Salt effect on the solubility of a sparingly soluble salt

Notation

One formula unit of the salt contains ν₊ cations of charge number z₊ > 0 and ν₋ anions of charge number z₋ < 0. Put ν = ν₊ + ν₋. The formula unit is neutral:

ν₊z₊ + ν₋z₋ = 0.   (1)

The solubility s is the amount of formula units per volume of saturated solution, and s₀ is its value without added electrolyte. SI units are used, with elementary charge e, Boltzmann constant k_B and Avogadro constant N_A. A volume V holds N_i ions of species i, with number density n_i = N_i/V and molar concentration c_i = n_i/N_A. The standard concentration is c° = 1000 mol/m³. The activity coefficient γ_i is defined through the chemical potential per ion,

μ_i = μ_i° + k_BT ln(γ_i c_i/c°),   (2)

with γ_i → 1 at infinite dilution. The ionic strength is defined as a pure number, summed over all ionic species present:

I = ½ Σ z_i² c_i/c°.   (3)

Premises

P1. The solvent is a continuum of fixed permittivity ε = ε_r ε₀ and supplies no ions of its own. The temperature T and the volume V are fixed, and no pressure–volume work is done. The ions are point charges that would form an ideal solution if uncharged.

P2. The mean density of each species around a chosen ion follows the Boltzmann distribution in the mean electrostatic potential, kept to first order in that potential. This is the Debye–Hückel premise for a dilute solution.

P3. The solid is pure, contains no solvent and is present in excess, with a fixed chemical potential μ_s per formula unit. The dissolved salt is fully dissociated, and its ions neither pair nor react.

P4. The added electrolyte is fully dissociated and has no ion in common with the salt. It contributes a prescribed amount I_b to the ionic strength.

Step 1. Potential around an ion

Place an ion of species j at the origin, and let ψ(r) be the mean potential at distance r. By P2 the surrounding charge density is

ρ = Σ z_i e n_i exp(−z_i eψ/k_BT) → Σ z_i e n_i − (e²ψ/k_BT) Σ z_i² n_i.

The first sum on the right vanishes because the solution is neutral. For r > 0, Poisson's equation ∇²ψ = −ρ/ε with spherical symmetry becomes

(1/r) d²(rψ)/dr² = κ²ψ,

where

κ² = (e²/εk_BT) Σ z_i² n_i = 4πℓ Σ z_i² n_i = 8πℓN_A c° I,   (4)

and ℓ = e²/(4πεk_BT) is the Bjerrum length. The last form uses (3).

The general solution is rψ = C₁ exp(−κr) + C₂ exp(κr). The potential must vanish at infinity, so C₂ = 0. Gauss's law for a vanishingly small sphere around the central charge gives C₁ = z_j e/(4πε). Hence

ψ(r) = z_j e exp(−κr)/(4πεr).

Subtracting the ion's own Coulomb potential leaves the potential produced by the other ions. Since [exp(−κr) − 1]/r → −κ as r → 0, its value at the central ion is

φ_j = −z_j eκ/(4πε).   (5)

Step 2. Excess free energy

At fixed T, V and N_i, the change in free energy equals the reversible work. Charge all ions together, giving each the charge λz_i e and raising λ from 0 to 1. By (4), κ is then replaced by λκ, so by (5) the potential at an ion of species j is λ²φ_j. Adding the charge z_j e dλ to this ion takes the work λ²φ_j z_j e dλ. The work against the ion's own field does not depend on concentration and is included in μ_j°. Summing over all ions gives

F_ex = Σ N_j z_j e φ_j ∫₀¹ λ² dλ = −(κ/12πε) Σ N_j z_j² e².

By (4), Σ N_j z_j² e² = Vεk_BTκ², so

F_ex = −Vk_BTκ³/(12π).   (6)

Step 3. Activity coefficient of an ion

By P1 the uncharged solution is ideal, so comparison with (2) gives k_BT ln γ_j = ∂F_ex/∂N_j at fixed T, V and other particle numbers. Differentiating (4) gives 2κ ∂κ/∂N_j = 4πℓz_j²/V. Therefore

ln γ_j = −(Vκ²/4π) × 2πℓz_j²/(Vκ) = −z_j² ℓκ/2.

Inserting κ from (4) and changing to base 10 yields the Debye–Hückel limiting law,

log₁₀ γ_j = −A z_j² √I,   with A = √(2πℓ³N_A c°)/ln 10.   (7)

The constant A is a pure number, fixed by ε and T.

Step 4. Mean activity coefficient

Dissolution adds ions in neutral groups. Define the mean activity coefficient of such a group by

ν ln γ± = ν₊ ln γ₊ + ν₋ ln γ₋.

Multiplying (1) by z₊ gives ν₊z₊² = ν₋|z₊z₋|, and multiplying it by z₋ gives ν₋z₋² = ν₊|z₊z₋|. The sum of these is

ν₊z₊² + ν₋z₋² = ν|z₊z₋|.   (8)

Equations (7) and (8) combine to give

log₁₀ γ± = −A|z₊z₋| √I.   (9)

Step 5. Equilibrium with the solid

Dissolving dN formula units changes the free energy by (ν₊μ₊ + ν₋μ₋ − μ_s) dN. At saturation this change vanishes. With (2), the condition reads

(γ₊c₊/c°)^ν₊ (γ₋c₋/c°)^ν₋ = K,   (10)

where K = exp[(μ_s − ν₊μ₊° − ν₋μ₋°)/k_BT] is the thermodynamic solubility product. The standard potentials refer to infinite dilution, and μ_s is fixed by P3, so K does not depend on the added electrolyte.

By P3 and P4 the dissolved solid is the sole source of its two ions, so c₊ = ν₊s and c₋ = ν₋s. Equation (10) becomes

ν₊^ν₊ ν₋^ν₋ (γ± s/c°)^ν = K.

Taking the ν-th root,

γ± s = s_id,   with s_id = c° [K/(ν₊^ν₊ ν₋^ν₋)]^(1/ν).   (11)

The constant s_id is the solubility that an ideal solution would have at the same K.

Step 6. The salt effect

The ions of the dissolved salt enter the sum (3) together with those of the added electrolyte. By (8) they contribute ws/c°, where w = ν|z₊z₋|/2. The ionic strengths of the saturated solutions with and without added electrolyte are thus

I = I_b + ws/c°,   I₀ = ws₀/c°.   (12)

Take the logarithm of (11) and insert (9) for each solution:

log₁₀(s/s_id) = A|z₊z₋| √I,
log₁₀(s₀/s_id) = A|z₊z₋| √I₀.

Subtraction removes s_id, and with it K:

log₁₀(s/s₀) = A|z₊z₋| (√I − √I₀).   (13)

This is the required result. The unknown s occurs on both sides, through (12), so the two equations must be solved together.

Step 7. Choice of the root

Put x = s/c°, x_id = s_id/c° and b = A|z₊z₋| ln 10. Regard x for the moment as the variable amount of dissolved salt. The saturation condition is f(x) = 0, with

f(x) = ln(x/x_id) − b√(I_b + wx).

Differentiation gives

df/dx = (1 − q)/x,   where q = bwx/(2√I).   (14)

The quantity q rises from 0 to infinity with x, because dq/dx = bw(2I_b + wx)/(4I^(3/2)) is positive. Hence f has a single maximum, at q = 1, and it tends to −∞ both as x → 0 and as x → ∞. We require this maximum to be positive. There are then two roots, the lower with q < 1 and the upper with q > 1.

By (2) and (11), the free energy change on dissolving dN formula units is νk_BT f(x) dN. At the lower root f passes from negative to positive, so the free energy has a local minimum. At the upper root it has a maximum. The solubility is therefore the lower root. Equation (13) holds under P1 to P4, for this root.

For I_b = 0 the root has a closed form. With u = √I₀, the condition f = 0 reads u² = wx_id exp(bu). Taking the square root and multiplying by −(b/2) exp(−bu/2) gives

(−bu/2) exp(−bu/2) = −(b/2)√(wx_id).

The Lambert function W is defined by W(y) exp W(y) = y. Here q = bu/2 < 1, which selects the principal branch W₀, whose values exceed −1. Thus

√I₀ = −(2/b) W₀(−(b/2)√(wx_id)).   (15)

Step 8. Direction of the effect and self-consistent solution

Differentiate f = 0 with respect to I_b, allowing x to follow:

[(1 − q)/x] dx/dI_b − b/(2√I) = 0.

Since bx/(2√I) = q/w, this gives

dx/dI_b = q/[w(1 − q)].   (16)

The derivative is positive for q < 1, so the added electrolyte raises the solubility. It lowers γ± by (9), and s must rise to keep the product (11) fixed. The factor 1/(1 − q) comes from the extra dissolved salt, which raises I in its turn.

For I_b > 0, start from s₀ and iterate (13):

I(n) = I_b + ws_n/c°,
s_(n+1) = s₀ exp[b(√I(n) − √I₀)].   (17)

The first step increases s, because I(0) > I₀. The right side is an increasing function of s_n, so every later step increases s as well. For the same reason an iterate below the lower root is mapped to a value below that root, and s₀ lies below it by (16). The sequence is increasing and bounded, and so converges to a fixed point, which is the lower root. The slope of the map there is q, so the ratio of successive errors tends to q.

Step 9. Numerical illustration: La(IO₃)₃ in dilute KCl

The salt dissolves as La(IO₃)₃(s) ⇌ La³⁺ + 3 IO₃⁻. Here ν₊ = 1, ν₋ = 3, z₊ = 3 and z₋ = −1, so ν = 4, |z₊z₋| = 3 and w = 6. For KCl at concentration c_b, (3) gives I_b = c_b/c°. The equations become

K = 27(γ± s/c°)⁴,   I = (c_b + 6s)/c°,   log₁₀(s/s₀) = 3 × A(√I − √I₀).

Take T = 298 K and c_b = 5 mol/m³. Model the solvent with an assumed relative permittivity ε_r = 78, and the salt with an assumed solubility product K = 1.0 × 10⁻¹¹. The values below belong to this model.

(a) Constants. The Bjerrum length is ℓ = 0.719 nm. Equation (7) gives A = 0.5149, and hence b = 3.557. By (11), s_id = 0.7801 mol/m³.

(b) Without KCl. Equation (15) gives √I₀ = 0.07869, so I₀ = 0.006193. By (12), s₀ = 1.032 mol/m³, and by (9), γ± = 0.7558.

(c) With KCl. The iteration (17) runs as follows:

I(0) = 0.01119 gives s₁ = 1.137 mol/m³,
I(1) = 0.01182 gives s₂ = 1.148 mol/m³,
I(2) = 0.01189 gives s₃ = 1.150 mol/m³.

The limit is s = 1.150 mol/m³, with I = 0.01190, √I = 0.1091 and γ± = 0.6784. At this point q = 0.112, which is below 1, so it is the lower root. The product γ± s = 0.7801 mol/m³ equals s_id, as (11) requires.

(d) Share of the dissolved salt. The lanthanum iodate supplies 58.0 % of I, more than the KCl does. Leaving it out of both I and I₀ would give s/s₀ = exp(b√I_b) = 1.286, which is too high. Holding its contribution at I₀ would give s₁/s₀ = 1.101, which is too low.

The self-consistent ratio s/s₀ rises steadily with the KCl concentration c_b, and the first iterate s₁/s₀ stays just below it, while the estimate exp(b√I_b) lies well above both. That estimate starts with infinite slope, whereas the slope given by (16) is finite at c_b = 0, because the dissolved salt already supplies the ionic strength I₀. All three curves are drawn for T = 298 K, ε_r = 78 and K = 1.0 × 10⁻¹¹, and the vertical line marks c_b = 5 mol/m³.

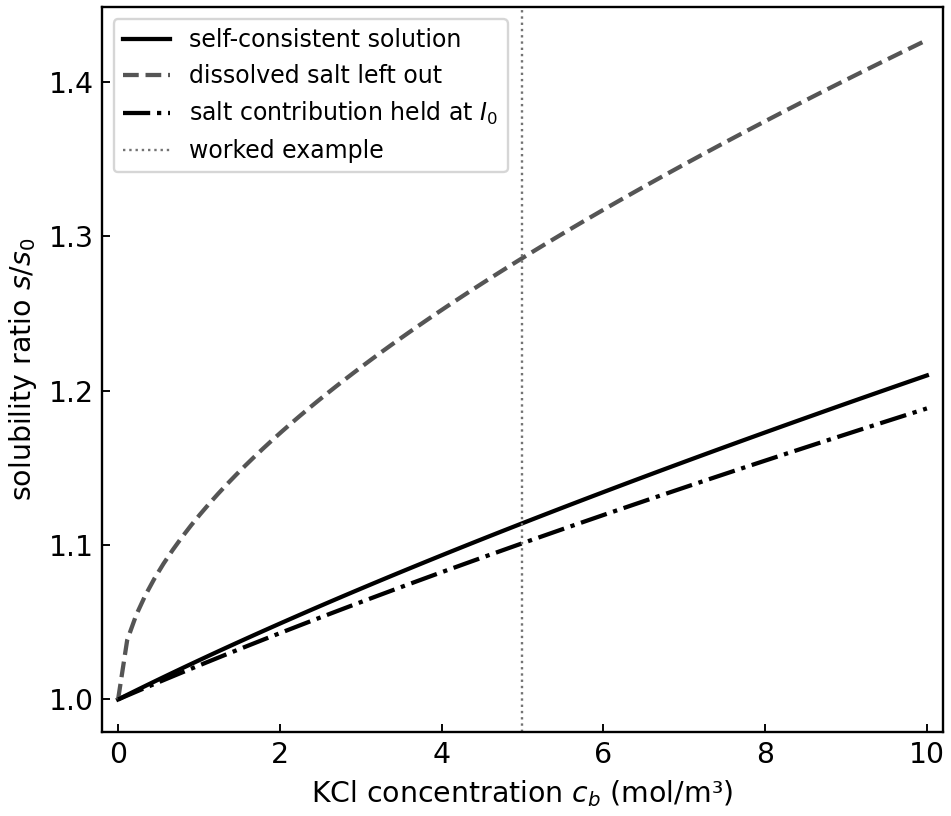

(e) Result. With the self-consistent ionic strength, (13) gives

log₁₀(s/s₀) = 3 × 0.5149 × (0.1091 − 0.07869) = 0.0469,

so s/s₀ = 1.114. In this model, 5 mol/m³ of KCl raises the solubility of La(IO₃)₃ by 11.4 %.